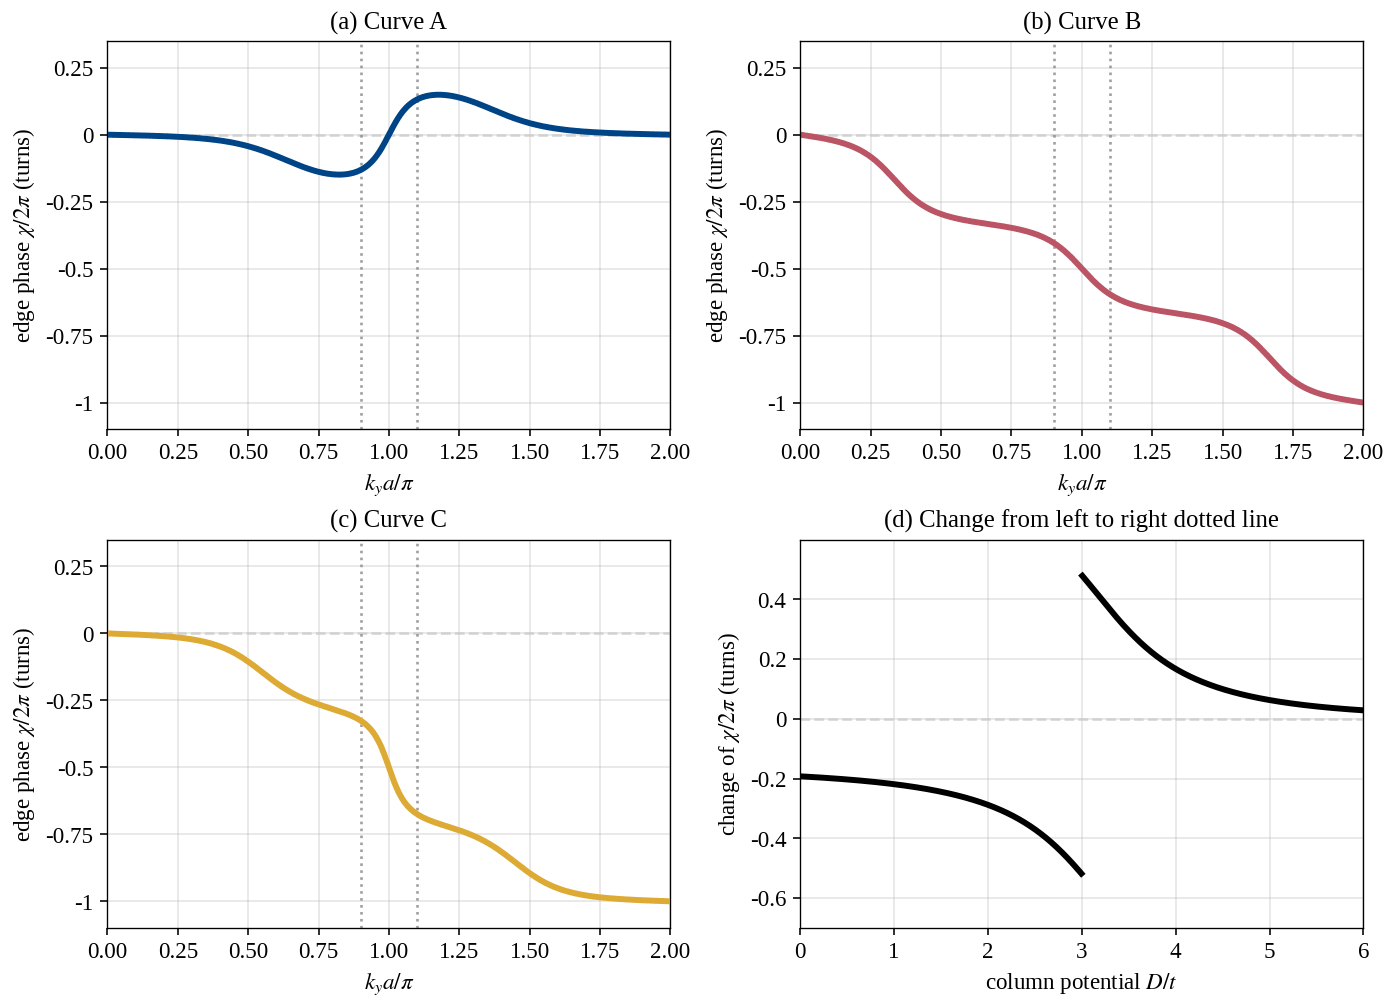

# Three curves, one hidden energy

Electrons hop between the sites of a square grid in a magnetic field. The grid's columns repeat in threes, and two of every three are raised by an energy $D$. How large is $D$ for each coloured curve?

In this model calculation, each curve follows an electron wave in the lowest energy band. At fixed momentum $k_y$ along the columns, the wave is carried once through the full range of momentum across them. The edge phase $\chi$ is the angle by which it comes back shifted. The grid spacing is $a$; $t$ is the hopping strength.

## First the ends, then the middle

Follow each curve from left edge to right. A comes home to zero; B and C finish one full turn lower. That count can change only where the band touches its neighbour, at the break in panel (d). So A lies above $D=3t$, B and C below.

Now use the dotted lines. Curve A climbs from about $-0.13$ to $+0.13$, a rise of 0.26 turns. On the upper branch of (d), that gives $D\approx3.6t$. Do the same for C on the lower branch: your answer should lie about as far below the break as A lies above it.

For B this ruler is poor, because the branch is nearly flat there: misreading the drop by 0.01 turns can shift $D$ by about half a $t$. Its staircase is the better clue. Three equal steps, each a third of a turn, mean three equal columns: $D=0$. In C, the middle step has become steeper than its neighbours.

## A jump that isn't one

At the break, panel (d) leaps from about $-0.52$ to $+0.48$: exactly one turn. Angles one turn apart are identical, so the phases at the dotted lines don't jump at all. What switches is the route between them: down on one side of the break, up on the other.